\section*{TDLDA photoabsorption of a spherical atom as a local-field problem}

Three results are derived for a closed-shell atom or ion in the time-dependent local-density approximation (TDLDA). The self-consistent field obeys one radial integral equation in the dipole channel. The continuum cross section is the independent-particle golden rule with $z$ replaced by that field. The integrated strength, discrete lines included, is that of the independent particles.

\subsection*{1. Premises and conventions}

Hartree atomic units are used, $\hbar=m_e=e=4\pi\epsilon_0=1$, so that the speed of light $c$ is the inverse of the fine-structure constant.

\begin{enumerate}
\item[P1.] The system has $N$ nonrelativistic electrons and a fixed nucleus. Its Kohn--Sham ground state consists of full subshells, all lying below the empty ones. The density $n_0(r)$ and the local Kohn--Sham potential are therefore spherical, and each occupied orbital holds two electrons.
\item[P2.] The light is a uniform field $E(t)=E_0\,\mathrm{Re}\,e^{-iwt}$ along $z$ (dipole approximation), treated to first order. Here $w=\omega+i\eta$ with $\omega>0$, and $\eta>0$ switches the field on from $t=-\infty$. An electron acquires the potential energy $+E(t)z$.
\item[P3.] The exchange-correlation potential is $e_{xc}'(n)$ at the local, instantaneous density, where $e_{xc}(n)$ is the exchange-correlation energy per volume of the uniform gas. The kernel $f_{xc}(r)=e_{xc}''(n_0(r))$ is then real and independent of frequency.
\item[P4.] The ground state is stable: the matrix $M$ defined in Eq.~\eqref{eq:M} is self-adjoint and positive definite.
\end{enumerate}

The orbitals $\psi=R_{nl}(r)Y_{lm}$ are chosen real, with real spherical harmonics. Bound orbitals are normalised to one and continuum orbitals to $\delta(\varepsilon-\varepsilon')$, and sums over empty orbitals include the integral over the continuum. Each first-order quantity is written as $E_0\,\mathrm{Re}[A\,e^{-iwt}]$ and is represented by its amplitude $A$.

Let $\delta n(\mathbf r)$ be the amplitude of the induced density. Since the electron has charge $-1$, the amplitude of the induced dipole moment $\mu$, which is the polarizability, is
\begin{equation}
\alpha(w)=-\int z\,\delta n(\mathbf r)\,d^3r .
\label{eq:alpha}
\end{equation}
For $\eta\to0$ the mean absorbed power is $\langle E\dot\mu\rangle=\tfrac12\omega E_0^2\,\mathrm{Im}\,\alpha$. Division by the intensity $cE_0^2/8\pi$ gives the cross section
\begin{equation}
\sigma(\omega)=\frac{4\pi\omega}{c}\,\mathrm{Im}\,\alpha .
\label{eq:sigma}
\end{equation}
The same formula defines a broadened cross section at finite $\eta$.

\subsection*{2. The self-consistent field}

The Kohn--Sham electrons move independently in a total perturbing potential, whose amplitude $\phi(\mathbf r)$ is called the local field. Write an occupied orbital as $e^{-i\varepsilon_it}[\psi_i+\sum_a c_a(t)\psi_a]$, and put $\Delta_{ai}=\varepsilon_a-\varepsilon_i$ and $\phi_{ai}=\int\psi_a\phi\,\psi_i\,d^3r$. To first order the Schr\"odinger equation reads $i\dot c_a=\Delta_{ai}c_a+E_0\,\mathrm{Re}[\phi_{ai}e^{-iwt}]$. The solution that vanishes at $t=-\infty$ is
\begin{equation}
c_a=\frac{E_0}{2}\left[\frac{\phi_{ai}\,e^{-iwt}}{w-\Delta_{ai}}-\frac{\phi_{ai}^*\,e^{iw^*t}}{w^*+\Delta_{ai}}\right].
\end{equation}
The density changes by $2\sum_{i,a}\psi_i\psi_a(c_a+c_a^*)$, where the factor 2 counts spin. Its part proportional to $e^{-iwt}$ contains the combination
\begin{equation}
\frac1{w-\Delta_{ai}}-\frac1{w+\Delta_{ai}}=\frac{2\Delta_{ai}}{w^2-\Delta_{ai}^2}.
\end{equation}
This is odd in $\Delta_{ai}$, so the terms in which both orbitals are occupied cancel in pairs. Hence $\delta n=\chi_0\phi$, where the product means integration over $\mathbf r'$, with
\begin{equation}
\chi_0(\mathbf r,\mathbf r')=\sum_i^{\rm occ}\sum_a^{\rm empty}\frac{4\Delta_{ai}}{w^2-\Delta_{ai}^2}\,\psi_i(\mathbf r)\psi_a(\mathbf r)\,\psi_i(\mathbf r')\psi_a(\mathbf r').
\label{eq:chi0}
\end{equation}

The local field is the applied potential plus the changes of the Hartree and exchange-correlation potentials. The Hartree potential is linear in the density, and by P3 the exchange-correlation potential changes by $f_{xc}\delta n$. Therefore
\begin{equation}
\phi=z+W\delta n=z+W\chi_0\phi,\qquad
W(\mathbf r,\mathbf r')=\frac1{|\mathbf r-\mathbf r'|}+f_{xc}(r)\,\delta(\mathbf r-\mathbf r').
\label{eq:scf}
\end{equation}
The kernel $W$ is real and symmetric.

\subsection*{3. Closure in the dipole channel}

Let $\theta$ and $\theta'$ be the polar angles of $\mathbf r$ and $\mathbf r'$, and $\gamma$ the angle between the two vectors. If $\beta$ is the azimuth of $\mathbf r'$ about $\mathbf r$, then $\cos\theta'=\cos\theta\cos\gamma+\sin\theta\sin\gamma\cos\beta$. The second term averages to zero over $\beta$, so for any function $T$
\begin{equation}
\int T(\cos\gamma)\cos\theta'\,d\Omega'=2\pi\cos\theta\int_{-1}^1x\,T(x)\,dx .
\label{eq:ang}
\end{equation}
A kernel that depends on the directions through $\gamma$ alone thus turns a $\cos\theta$ dependence into a $\cos\theta$ dependence.

\emph{Coulomb kernel.} In Legendre polynomials $P_J$, with $r_<$ and $r_>$ the smaller and the larger of $r$ and $r'$, the multipole expansion is $|\mathbf r-\mathbf r'|^{-1}=\sum_J(r_<^J/r_>^{J+1})P_J(\cos\gamma)$. Orthogonality selects $J=1$ in Eq.~\eqref{eq:ang}, and $\int_{-1}^1x^2dx=2/3$ gives
\begin{equation}
\int\frac{\cos\theta'}{|\mathbf r-\mathbf r'|}\,d\Omega'=\frac{4\pi}{3}\,\frac{r_<}{r_>^2}\,\cos\theta .
\label{eq:coul}
\end{equation}

\emph{Response kernel.} Let $q$ label a transition from a full subshell $nl$ to an empty subshell $n'l'$, with energy $\Delta_q$ and radial function $u_q=r^2R_{nl}R_{n'l'}$. By P1 all $m$ and $m'$ enter Eq.~\eqref{eq:chi0} with the same energy and weight. The addition theorem then gives
\begin{equation}
\sum_{m,m'}\psi_i(\mathbf r)\psi_a(\mathbf r)\psi_i(\mathbf r')\psi_a(\mathbf r')
=\frac{u_q(r)u_q(r')}{r^2r'^2}\,\frac{(2l+1)(2l'+1)}{16\pi^2}\,P_l(\cos\gamma)P_{l'}(\cos\gamma).
\end{equation}
The recurrence $(2l+1)xP_l=(l+1)P_{l+1}+lP_{l-1}$ and the norm $\int_{-1}^1P_l^2dx=2/(2l+1)$ yield
\begin{equation}
\int_{-1}^1xP_lP_{l'}\,dx=\frac{2l_q}{(2l+1)(2l'+1)},\qquad l_q=\max(l,l'),
\end{equation}
for $l'=l\pm1$, and zero otherwise. From here on $q$ runs over these dipole transitions. For a function $A=A_1(r)\cos\theta$, with $A_q=\int_0^\infty u_qA_1\,dr$, Eq.~\eqref{eq:ang} gives
\begin{equation}
\sum_{m,m'}\psi_i\psi_a\,A_{ai}=\frac{l_q}{4\pi}\,\frac{u_q(r)}{r^2}\,A_q\cos\theta,
\qquad
\sum_{m,m'}|A_{ai}|^2=\frac{l_q}{3}\,|A_q|^2 .
\label{eq:msum}
\end{equation}
The second relation follows from the first on multiplying by $A^*$ and integrating, with $\int\cos^2\theta\,d\Omega=4\pi/3$.

\emph{Radial equation.} The factor $f_{xc}(r)$ is spherical and leaves the angular dependence unchanged. The source in Eq.~\eqref{eq:scf} is $z=r\cos\theta$, so that equation is solved by $\phi=\phi_1(r)\cos\theta$ and $\delta n=n_1(r)\cos\theta$, and no other multipole is driven. With the weight $g_q=4l_q/3$, Eqs.~\eqref{eq:chi0} and \eqref{eq:msum} give
\begin{equation}
n_1(r)=\int_0^\infty\chi_1(r,r')\,\phi_1(r')\,r'^2dr',\qquad
\chi_1(r,r')=\frac{3}{4\pi}\sum_q\frac{g_q\Delta_q}{w^2-\Delta_q^2}\,\frac{u_q(r)u_q(r')}{r^2r'^2}.
\label{eq:n1}
\end{equation}
Equations~\eqref{eq:scf} and \eqref{eq:coul} give
\begin{equation}
\boxed{\;\phi_1(r)=r+\frac{4\pi}{3}\int_0^\infty\frac{r_<}{r_>^2}\,n_1(r')\,r'^2dr'+f_{xc}(r)\,n_1(r)\;}
\label{eq:radial}
\end{equation}
With $n_1$ inserted from Eq.~\eqref{eq:n1}, this is a closed linear integral equation for $\phi_1$, which is the first result.

\subsection*{4. The golden rule with the local field}

Since $z$ and $W$ are real, the complex conjugate of Eq.~\eqref{eq:scf} is $z=\phi^*-W\delta n^*$. Substitution in Eq.~\eqref{eq:alpha} gives
\begin{equation}
\alpha=-\int\phi^*\,\delta n\,d^3r+\iint\delta n^*(\mathbf r)\,W(\mathbf r,\mathbf r')\,\delta n(\mathbf r')\,d^3r\,d^3r' .
\end{equation}
The last term equals its own complex conjugate, because $W$ is real and symmetric, and so it drops out of $\mathrm{Im}\,\alpha$. This step rests on P3. In the first term put $\delta n=\chi_0\phi$:
\begin{equation}
\mathrm{Im}\,\alpha=\sum_{i,a}4\Delta_{ai}\,|\phi_{ai}|^2\;\mathrm{Im}\frac1{\Delta_{ai}^2-w^2}.
\end{equation}
Partial fractions give, for any $\Delta>0$,
\begin{equation}
\mathrm{Im}\frac1{\Delta^2-w^2}=\frac{\pi}{2\Delta}\left[D_\eta(\omega-\Delta)-D_\eta(\omega+\Delta)\right],\qquad
D_\eta(x)=\frac{\eta/\pi}{x^2+\eta^2}.
\label{eq:lor}
\end{equation}
At every $\eta>0$ the cross section is therefore
\begin{equation}
\sigma=\frac{8\pi^2\omega}{c}\sum_{i,a}|\phi_{ai}|^2\left[D_\eta(\omega-\Delta_{ai})-D_\eta(\omega+\Delta_{ai})\right].
\label{eq:broad}
\end{equation}

Now let $\eta\to0$ at a frequency in the continuum, away from the bound-to-bound energies $\Delta_q$, where the matrix elements stay finite and are continuous in the final energy. The first Lorentzian becomes $\delta(\omega-\Delta_{ai})$ and the second tends to zero. The energy integral and Eq.~\eqref{eq:msum} then give the second result,
\begin{equation}
\boxed{\;\sigma=\frac{8\pi^2\omega}{c}\sum_{i,a}|\phi_{ai}|^2\,\delta(\omega-\Delta_{ai})
=\frac{8\pi^2\omega}{3c}\sum_{nl}\sum_{l'=l\pm1}l_q\left|\int_0^\infty R_{\varepsilon l'}\,\phi_1\,R_{nl}\,r^2dr\right|^2\;}
\label{eq:golden}
\end{equation}
Here $\varepsilon=\varepsilon_{nl}+\omega$, and the sum runs over the subshells that can be ionised at $\omega$.

For independent electrons, Fermi's golden rule with the perturbation $\tfrac12E_0z\,e^{-i\omega t}$ gives the rate $2\pi(E_0/2)^2|z_{ai}|^2\delta(\omega-\Delta_{ai})$ per electron. Multiply by 2 for spin and by the photon energy $\omega$, sum over $i$ and $a$, and divide by $cE_0^2/8\pi$. The outcome is Eq.~\eqref{eq:golden} with $z$ in place of $\phi$. The induced potentials thus enter the cross section through the replacement of $z$ by the complex, frequency-dependent field $\phi$.

\subsection*{5. The integrated strength}

Multiply Eq.~\eqref{eq:radial} by $u_q$ and integrate over $r$. With $d_q=\int u_q\,r\,dr$ and $\phi_q=\int u_q\phi_1\,dr$, this gives
\begin{equation}
\phi_q=d_q-\sum_{q'}K_{qq'}\frac{g_{q'}\Delta_{q'}}{\Delta_{q'}^2-w^2}\,\phi_{q'},\qquad
\alpha=\sum_q\frac{g_q\Delta_q\,d_q\,\phi_q}{\Delta_q^2-w^2},
\label{eq:proj}
\end{equation}
where the second relation is Eq.~\eqref{eq:alpha} in the form $\alpha=-(4\pi/3)\int n_1r^3dr$, and
\begin{equation}
K_{qq'}=\iint u_q(r)\,\frac{r_<}{r_>^2}\,u_{q'}(r')\,dr\,dr'+\frac{3}{4\pi}\int\frac{f_{xc}\,u_qu_{q'}}{r^2}\,dr .
\label{eq:K}
\end{equation}
For $K=0$ the polarizability reduces to $\alpha_0=\sum_qf_q/(\Delta_q^2-w^2)$, with the independent-particle oscillator strengths $f_q=g_q\Delta_qd_q^2$.

Define $y_q=\sqrt{g_q\Delta_q}\,d_q$ and $x_q=\sqrt{g_q\Delta_q}\,\phi_q/(\Delta_q^2-w^2)$. Equation~\eqref{eq:proj} becomes $(M-w^2)x=y$ and $\alpha=y\cdot x$, with
\begin{equation}
M_{qq'}=\Delta_q^2\,\delta_{qq'}+\sqrt{g_q\Delta_q}\;K_{qq'}\sqrt{g_{q'}\Delta_{q'}} .
\label{eq:M}
\end{equation}
By P4 and the spectral theorem, $M$ has a complete orthonormal set of real eigenvectors $e_\nu$ with eigenvalues $\Omega_\nu^2>0$; sums over $\nu$ include the continuous spectrum. Expansion of $y$ in this set gives
\begin{equation}
\alpha=\sum_\nu\frac{F_\nu}{\Omega_\nu^2-w^2},\qquad F_\nu=(e_\nu\cdot y)^2,\qquad
\sum_\nu F_\nu=y\cdot y=\sum_qf_q .
\label{eq:spec}
\end{equation}

This form also locates the discrete lines. If the square of a bound-to-bound energy $\Delta_q$ lies outside the spectrum of $M$, then $x$ stays finite as $w\to\Delta_q$. Hence $\phi_q$ vanishes there and the Kohn--Sham line is absent. The lines lie at the isolated $\Omega_\nu$ with $F_\nu\neq0$, where $\phi$ has poles. By Eqs.~\eqref{eq:sigma} and \eqref{eq:lor}, each adds $(2\pi^2/c)F_\nu\,\delta(\omega-\Omega_\nu)$ to the continuum cross section \eqref{eq:golden}.

To integrate over frequency, use Eq.~\eqref{eq:lor} and reverse the sign of $\omega$ in its second term:
\begin{equation}
\int_0^\infty\omega\,\mathrm{Im}\frac1{\Omega^2-w^2}\,d\omega
=\frac{\pi}{2\Omega}\lim_{L\to\infty}\int_{-L}^{L}\omega\,D_\eta(\omega-\Omega)\,d\omega=\frac\pi2 .
\end{equation}
The value depends on neither $\Omega$ nor $\eta$, so $\int_0^\infty\sigma\,d\omega=(2\pi^2/c)\sum_\nu F_\nu$.

It remains to evaluate $\sum_qf_q$. The Kohn--Sham Hamiltonian $H$ has a local potential, so $[H,z]=-\partial_z$ and $[z,[H,z]]=1$. The expectation value in $\psi_i$, with a complete set inserted, is $2\sum_a\Delta_{ai}z_{ai}^2=1$, where $a$ runs over all orbitals. Sum this over the occupied orbitals and both spins. Pairs of occupied orbitals cancel because $\Delta_{ai}=-\Delta_{ia}$, which leaves $4\sum_i^{\rm occ}\sum_a^{\rm empty}\Delta_{ai}z_{ai}^2=N$. By Eq.~\eqref{eq:msum} the left side is $\sum_qf_q$. The third result follows:
\begin{equation}
\boxed{\;\int_0^\infty\sigma\,d\omega=\frac{2\pi^2}{c}\sum_qf_q=\frac{2\pi^2}{c}\,N\;}
\label{eq:sum}
\end{equation}

The three results hold under P1--P4. Completeness of the orbitals was needed for the value $N$, but not for Eqs.~\eqref{eq:broad}, \eqref{eq:golden} and \eqref{eq:spec}. If $\chi_0$ is restricted to a subset of transitions, the golden rule therefore still holds, and the strength of that subset is conserved.

\subsection*{6. Illustration: model $4d$ shells for Cs$^+$ and Ba$^{2+}$}

Both ions are taken to have closed shells, with $N_d=10$ electrons in $4d$. Two models stand for them, A for Cs$^+$ and B for Ba$^{2+}$. All shapes and parameters below are assumed, and the results are those of the models.

\emph{Radial shape.} Retain the single channel $4d\to\varepsilon f$, for which $l_q=3$ and $g_q=4$, and label its transitions by their energy $\Delta$. Assume the nodeless radial probability density
\begin{equation}
\rho(r)=r^2R_{4d}^2=\frac{(2\zeta)^9}{8!}\,r^8e^{-2\zeta r},\qquad
\bar r=\int_0^\infty r\rho\,dr=\frac{9}{2\zeta}.
\end{equation}
Assume also that, over the extent of this orbital, each continuum $f$ orbital has the same radial shape. Then $u_\Delta=d(\Delta)\rho/\bar r$, where $d(\Delta)$ is the radial dipole integral.

For the kernel take exchange alone, $e_{xc}=-\tfrac34(3/\pi)^{1/3}n^{4/3}$, evaluated at the shell density $n_0=N_d\rho/4\pi r^2$. This gives $f_{xc}=-(9\pi n_0^2)^{-1/3}$. Equation~\eqref{eq:K} factorises as $K_{\Delta\Delta'}=\kappa\,d(\Delta)d(\Delta')$, with $\kappa=(G+X)/\bar r^2$. The Coulomb part $G$ follows from $\int_x^\infty s^6e^{-s}ds=6!\,e^{-x}\sum_{j=0}^6x^j/j!$, and the exchange part $X$ is a gamma-function integral:
\begin{equation}
G=2\int_0^\infty r\rho(r)\int_r^\infty\frac{\rho(r')}{r'^2}\,dr'\,dr
=4\zeta\,\frac{6!}{(8!)^2}\sum_{j=0}^6\frac{(9+j)!}{j!\,2^{10+j}}=0.146\,\zeta ,
\end{equation}
\begin{equation}
X=-\left(\frac{3}{4\pi^2N_d^2}\right)^{1/3}\int_0^\infty\frac{\rho^{4/3}}{r^{2/3}}\,dr
=-\left(\frac{3}{4\pi^2N_d^2}\right)^{1/3}\frac{2\zeta\;10!}{(8!)^{4/3}}\left(\frac34\right)^{11}=-0.0202\,\zeta .
\end{equation}
Thus $\kappa>0$. The matrix $M$ is a positive diagonal matrix plus $\kappa\,yy^{T}$, so P4 is satisfied.

\emph{Solution.} With this kernel the correction to $d(\Delta)$ in Eq.~\eqref{eq:proj} is proportional to $d(\Delta)$ itself. Put $\phi_\Delta=\Lambda\,d(\Delta)$. Then $\Lambda=1-\kappa\alpha_0\Lambda$, and
\begin{equation}
\Lambda=\frac1{1+\kappa\alpha_0},\qquad\alpha=\Lambda\,\alpha_0 .
\end{equation}

\emph{Independent-particle spectrum.} Above a threshold $I$, assume the strength distribution
\begin{equation}
\frac{df}{d\Delta}=4\Delta\,d(\Delta)^2=f_0\,\frac{4b\Delta}{\pi}\,\frac{p}{(p^2+b^2)^2},\qquad p=\sqrt{\Delta^2-I^2},
\end{equation}
with width parameter $b$ and total strength $f_0$. Put $k=\sqrt{w^2-I^2}$ with $\mathrm{Im}\,k>0$. Differentiate the integral $\int_0^\infty p^2dp/[(p^2+b^2)(p^2+a^2)]=\pi/[2(a+b)]$ with respect to $b$ and set $a=-ik$. Since $\Delta\,d\Delta=p\,dp$, the result is
\begin{equation}
\alpha_0=\frac{4bf_0}{\pi}\int_0^\infty\frac{p^2\,dp}{(p^2+b^2)^2(p^2-k^2)}=\frac{f_0}{(b-ik)^2},\qquad
\alpha=\frac{f_0}{(b-ik)^2+\lambda},
\label{eq:model}
\end{equation}
where $\lambda=\kappa f_0$. Below threshold, for $\eta\to0$, $k=i|k|$ and $\alpha$ is real and finite, so the model has no discrete line. Above threshold $k$ is real, and Eq.~\eqref{eq:golden} gives
\begin{equation}
\sigma=\frac{2\pi^2}{c}\,|\Lambda|^2\left.\frac{df}{d\Delta}\right|_{\Delta=\omega}
=\frac{8\pi f_0}{c}\,\frac{b\,\omega k}{(b^2-k^2+\lambda)^2+4b^2k^2}.
\label{eq:msig}
\end{equation}
Inserting Eq.~\eqref{eq:model} in Eq.~\eqref{eq:sigma} gives the same expression. The independent-particle cross section $\sigma_0$ is its value at $\lambda=0$.

The denominator in Eq.~\eqref{eq:msig} exceeds its value at $\lambda=0$ by $\lambda(\lambda+2b^2-2k^2)$. The local field therefore weakens the absorption below, and strengthens it above, the frequency
\begin{equation}
\omega_\times=\sqrt{I^2+b^2+\lambda/2}.
\end{equation}

\emph{Numbers.} Both models have the assumed channel strength $f_0=10$. The maxima and integrals in the table are evaluated numerically from Eq.~\eqref{eq:msig}, and $1\ \mathrm{Mb}=10^{-18}\ \mathrm{cm}^2$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Model A & Model B \\
\hline
Assumed $\zeta$ (a.u.) & 4.0 & 4.5 \\
Assumed $I$ (eV) & 90 & 110 \\
Assumed $b$ (eV) & 30 & 20 \\
\hline
$\lambda$ (a.u.) & 3.98 & 5.66 \\
$\Lambda$ at threshold, $b^2/(b^2+\lambda)$ & 0.234 & 0.087 \\
$\omega_\times$ (eV) & 102.3 & 120.8 \\
Position of the maximum of $\sigma_0$ (eV) & 91.7 & 110.6 \\
Position of the maximum of $\sigma$ (eV) & 106.5 & 128.1 \\
Maximum of $\sigma_0$ (Mb) & 46.2 & 126 \\
Maximum of $\sigma$ (Mb) & 21.1 & 33.7 \\
Strength of $\sigma_0$ below $\omega_\times$ & 3.64 & 5.38 \\
Strength of $\sigma_0$ above $\omega_\times$ & 6.36 & 4.62 \\
Strength of $\sigma$ below $\omega_\times$ & 1.30 & 0.91 \\
Strength of $\sigma$ above $\omega_\times$ & 8.70 & 9.09 \\
\hline
\end{tabular}
\end{center}

The strength in an interval means $(c/2\pi^2)\int\sigma\,d\omega$ over that interval. The local field lowers the maximum and moves it up by 14.8 eV in model A and by 17.5 eV in model B. It transfers a strength of 2.34 in A and 4.47 in B from below $\omega_\times$ to above it. The totals with the local field are 10.00 and 10.00, equal to $f_0$ as Eq.~\eqref{eq:spec} requires.

The replacement of $z$ by the local field turns $\sigma_0$ into the $\sigma$ of Eq.~\eqref{eq:msig}; both are plotted for $f_0=10$ and the parameters of the table against $\omega-I$, on a logarithmic axis that resolves the threshold region but does not show strengths as areas. The peak of $\sigma_0$ just above threshold gives way to a lower maximum of $\sigma$, at $\omega-I=16.5$ eV in model A and 18.1 eV in model B. The two curves of each model cross at $\omega_\times$, which lies 12.3 eV above threshold in A and 10.8 eV above it in B, and beyond this point the local field strengthens the absorption.

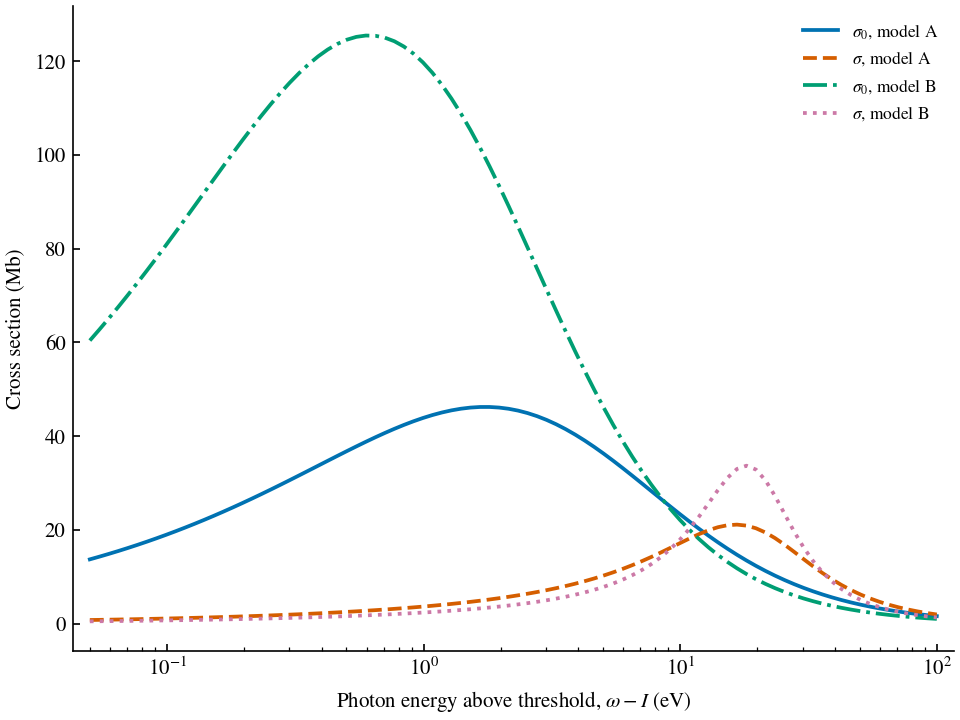

